# Loss of a metal chloride to reactive channel walls

A carrier gas brings aluminium trichloride (AlCl₃) and ammonia through a flat channel. On the hot walls the chloride is consumed by

$$\mathrm{AlCl_3 + NH_3 \rightarrow AlN + 3\,HCl}.$$

The goal is the rate at which the chloride content of the gas falls along the channel. At each **Predict** prompt, pause and answer before reading on.

## 1. Premises and conventions

The walls are the planes $y=\pm b$, so $b$ is half their spacing. The gas moves along $z$, and the chloride enters at $z=0$. The premises are:

1. The flow is steady plug flow: the velocity $U$ is the same at every $y$ and $z$.
2. The chloride is dilute, and temperature and pressure are uniform. Its diffusion coefficient $D$ is constant, and its removal does not alter $U$.
3. Ammonia is in excess and the wall reaction is irreversible. Each wall takes up chloride at the rate $kc$ per unit area, where $c$ is the concentration at the wall and $k>0$ is a constant velocity.
4. There is no reaction in the gas.
5. Diffusion along $z$ is dropped. Section 7 derives a bound on what this does to the decay rate.
6. The inlet concentration is uniform, $c=c_0$, and nothing varies in the third direction.

**Predict.** Which two processes balance in a small volume of gas?

Convection along $z$ carries chloride away from the volume at the net rate $U\,\partial c/\partial z$. Diffusion across the channel supplies it at the rate $D\,\partial^2c/\partial y^2$. In the steady state

$$U\frac{\partial c}{\partial z}=D\frac{\partial^2 c}{\partial y^2}.$$

The problem is symmetric about the midplane, so the half $0\le y\le b$ suffices. The boundary conditions are

$$\frac{\partial c}{\partial y}=0\ \text{ at } y=0,\qquad -D\frac{\partial c}{\partial y}=kc\ \text{ at } y=b.$$

The second one equates the diffusive flux towards the wall with the uptake by the wall.

## 2. Profiles that keep their shape

Look for a profile $Y(y)$ that shrinks along the channel without changing shape: $c=Y(y)\,e^{-\lambda z}$. Substitution gives

$$Y''=-\mu Y,\qquad \mu=\frac{U\lambda}{D}.$$

**Predict.** Can $\mu$ be zero or negative?

Multiply by $-Y$, integrate from $0$ to $b$, and integrate by parts. With $Y'(0)=0$ and $Y'(b)=-(k/D)Y(b)$,

$$\mu\int_0^b Y^2\,dy=\int_0^b Y'^2\,dy+\frac{k}{D}\,Y(b)^2 .$$

The right side vanishes only if $Y$ is constant and zero at the wall, which means $Y=0$. Every nonzero profile therefore has $\mu>0$, and we may write $\mu=q^2/b^2$ with $q>0$.

The condition at the midplane selects the cosine:

$$Y=\cos\frac{qy}{b},\qquad \lambda=\frac{q^2D}{Ub^2}.$$

**Predict.** What does the wall condition demand of $q$?

At $y=b$ it reads $(Dq/b)\sin q=k\cos q$. Here $\cos q$ cannot vanish, because $\sin q$ would then have to vanish too. Division by $\cos q$ gives

$$q\tan q=\mathrm{Da},\qquad \mathrm{Da}=\frac{kb}{D}.$$

The number $\mathrm{Da}$ compares the wall velocity $k$ with the diffusion velocity $D/b$.

## 3. Where the roots lie

A root needs $\tan q>0$, so it lies in one of the intervals $(n-1)\pi<q<(n-\tfrac12)\pi$ with $n=1,2,\dots$ On each of them

$$\frac{d}{dq}(q\tan q)=\tan q+\frac{q}{\cos^2q}>0,$$

and $q\tan q$ climbs from $0$ to infinity. Each interval therefore holds exactly one root $q_n$. In particular

$$0<q_1<\frac{\pi}{2},\qquad q_2>\pi .$$

It follows that $q_2^2>4q_1^2$: the second profile decays more than four times as fast as the first.

## 4. Why the first root governs the far field

Let $Y_n=\cos(q_ny/b)$ and define the projection $a_n(z)=\int_0^b c\,Y_n\,dy$.

**Predict.** What equation does $a_n$ obey?

Multiply the transport equation by $Y_n$ and integrate by parts twice:

$$U\frac{da_n}{dz}=D\left[\frac{\partial c}{\partial y}Y_n-cY_n'\right]_0^b+D\int_0^b c\,Y_n''\,dy .$$

The bracket vanishes at $y=0$, where both derivatives are zero. At $y=b$ it equals $-(k/D)cY_n+(k/D)cY_n=0$. Since $Y_n''=-(q_n^2/b^2)Y_n$,

$$a_n(z)=a_n(0)\,e^{-q_n^2\zeta},\qquad \zeta=\frac{Dz}{Ub^2}.$$

The $Y_n$ are the eigenfunctions of a regular Sturm–Liouville problem, so they are orthogonal and complete on $0\le y\le b$. Hence

$$\frac{c}{c_0}=\sum_{n=1}^{\infty}A_n\cos\frac{q_ny}{b}\,e^{-q_n^2\zeta}.$$

For the uniform inlet the coefficients follow from two integrals:

$$\int_0^b Y_n\,dy=\frac{b\sin q_n}{q_n},\qquad \int_0^b Y_n^2\,dy=\frac b2\left(1+\frac{\sin q_n\cos q_n}{q_n}\right),$$

$$A_n=\frac{2\sin q_n}{q_n+\sin q_n\cos q_n}.$$

At a root $\sin q_n\cos q_n>0$, so $|A_n|<2/q_n$. Divide the series by $e^{-q_1^2\zeta}$. The terms with $n\ge2$ then carry the factors $e^{-(q_n^2-q_1^2)\zeta}$, and their sum tends to zero as $\zeta$ grows. The first term remains, and its cosine is positive across the whole channel. Far downstream, therefore,

$$\boxed{\,c\simeq c_0A_1\cos\frac{q_1y}{b}\,\exp\left(-\frac{q_1^2Dz}{Ub^2}\right),\qquad q_1\tan q_1=\frac{kb}{D}\,}$$

## 5. The chloride that survives

Averaging the series over $y$ gives the surviving fraction

$$f(z)=\frac{\bar c}{c_0}=\sum_n w_n e^{-q_n^2\zeta},\qquad w_n=\frac{2\sin^2q_n}{q_n(q_n+\sin q_n\cos q_n)}.$$

**Predict.** What is the sum of all the weights $w_n$?

Each weight equals $\left(\int_0^b Y_n\,dy\right)^2/\left(b\int_0^b Y_n^2\,dy\right)$. Parseval's theorem for the constant function $1$ gives $\sum_n w_n=1$. The weights are positive and $q_n>\pi$ for $n\ge2$, so keeping the first term leaves a remainder $r$ with

$$0<r<(1-w_1)\,e^{-\pi^2\zeta}.$$

A mass balance checks the decay rate. Averaging the transport equation over the half-channel gives

$$U\frac{d\bar c}{dz}=-\frac{k}{b}\,c(b,z).$$

In the first profile the ratio of wall to mean concentration is

$$\frac{c(b)}{\bar c}=\frac{q_1\cos q_1}{\sin q_1}=\frac{q_1^2}{\mathrm{Da}}.$$

The decay rate is then $(k/Ub)(q_1^2/\mathrm{Da})=q_1^2D/(Ub^2)$, as before.

## 6. Slow and fast walls

**Predict.** If the walls react slowly, should $D$ appear in the decay rate?

**Slow walls, $\mathrm{Da}\to0$.** Because $\tan q>q$ on $(0,\pi/2)$, we have $q_1^2<\mathrm{Da}$, so $q_1\to0$. Then $q_1^2/\mathrm{Da}=q_1/\tan q_1\to1$. The wall concentration approaches the mean, $D$ cancels, and the decay factor takes the form

$$\exp\left(-\frac{kz}{Ub}\right).$$

The next term follows from $q\tan q=q^2+q^4/3+\dots$, which inverts to $q_1^2=\mathrm{Da}-\mathrm{Da}^2/3+\dots$

**Fast walls, $\mathrm{Da}\to\infty$.** Put $q_1=\pi/2-\varepsilon$. Then $\tan q_1=1/\tan\varepsilon$, and the root condition becomes $\tan\varepsilon=q_1/\mathrm{Da}$. Since $\varepsilon<\tan\varepsilon$ and $q_1<\pi/2$,

$$0<\varepsilon<\frac{\pi}{2\,\mathrm{Da}}.$$

So $q_1\to\pi/2$, and the decay factor takes the form

$$\exp\left(-\frac{\pi^2Dz}{4Ub^2}\right).$$

Now $k$ has dropped out: transport to the wall sets the loss. To first order in $1/\mathrm{Da}$, $q_1=(\pi/2)(1-1/\mathrm{Da})$.

Define the decay length $L=Ub^2/(q_1^2D)$. The inequalities $q_1^2<\mathrm{Da}$ and $q_1<\pi/2$ show that $L$ exceeds both limiting lengths, $Ub/k$ and $4Ub^2/(\pi^2D)$.

The plot below shows $L$ and the two limiting lengths in units of $Ub^2/D$, a scaling in which $L$ depends on $\mathrm{Da}$ alone. The full result follows the slow-wall line at small $\mathrm{Da}$ and levels off towards the fast-wall value at large $\mathrm{Da}$. It lies clearly above both near their crossing at $\mathrm{Da}=\pi^2/4\approx$ 2.47.

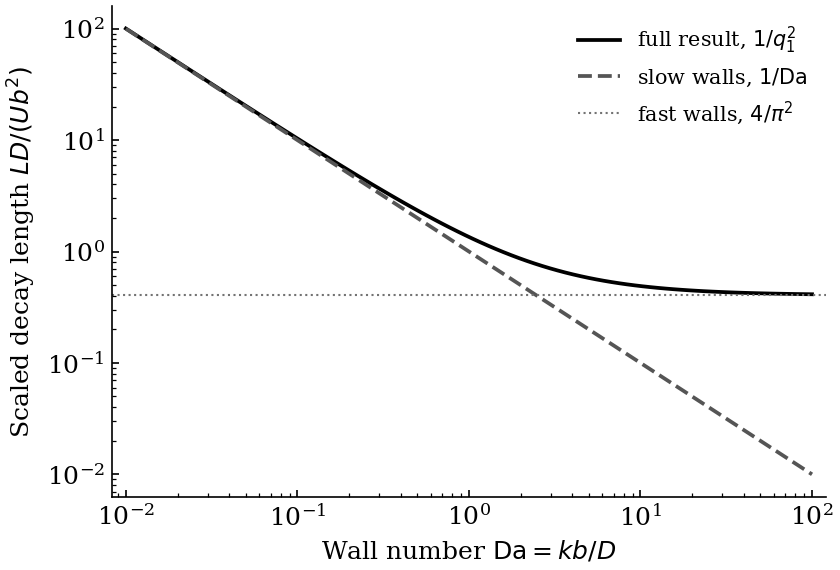

## 7. What axial diffusion does to the rate

**Predict.** Does diffusion along $z$ raise or lower the decay rate?

Restore the term $D\,\partial^2c/\partial z^2$ on the right of the transport equation. The cosine and the condition on $q_1$ stay the same, while the rate $\lambda$ now obeys

$$U\lambda+D\lambda^2=\frac{Dq_1^2}{b^2}=U\lambda_0,\qquad \lambda_0=\frac1L .$$

The positive root satisfies $\lambda<\lambda_0$, so the rate is lowered. The relative change is

$$\frac{\lambda_0-\lambda}{\lambda_0}=\frac{D\lambda^2}{U\lambda_0}<\frac{D\lambda_0}{U}=\left(\frac{Dq_1}{Ub}\right)^2 .$$

## 8. Numerical illustration: AlCl₃ with fast wall deposition

Take a total pressure of 0.1 bar and a temperature of 1100 °C. The other inputs are assumed parameters of a model channel:

| Assumed quantity | Value |
|---|---|
| Diffusion coefficient at 1 bar and 1100 °C | 5 cm²/s |
| Wall velocity $k$ | 10 m/s |
| Half-spacing $b$ | 2 cm |
| Gas velocity $U$ | 5 m/s |
| Channel length $z$ | 50 cm |
| Inlet mole fraction of AlCl₃ | 0.01 |

For a dilute gas at fixed temperature and composition, Chapman–Enskog theory makes $D$ inversely proportional to pressure. At the stated pressure $D=$ 50 cm²/s.

**Predict.** Is this channel nearer the slow or the fast limit?

The wall number is $\mathrm{Da}=kb/D=$ 40, and the first root is $q_1=$ 1.533, close to $\pi/2=$ 1.571. The wall concentration is 0.0587 of the mean, so diffusion limits the loss.

The decay length is

$$L=\frac{Ub^2}{q_1^2D},$$

which gives 17.0 cm. The fast-wall formula gives 16.2 cm. The slow-wall formula gives 1 cm, less than a fifth of $L$, and so overstates the decay rate. The bound of Section 7 on the lowering of the decay rate by axial diffusion is 0.59 percent.

At the channel end $\zeta=$ 1.25, and the first weight is $w_1=$ 0.830. The surviving fraction is

$$f\simeq w_1e^{-z/L},$$

or 4.40 percent of the feed. The bound on the omitted terms is 7.5 × 10⁻⁵ percent of the feed.

The ideal-gas law gives the inlet concentration $c_0=$ 0.00876 mol/m³. Per unit channel width, the two walls together consume

$$2bUc_0(1-f),$$

which is 0.00167 mol/(m s) of AlCl₃. In this model channel, the walls take 95.6 percent of the chloride before it reaches the exit.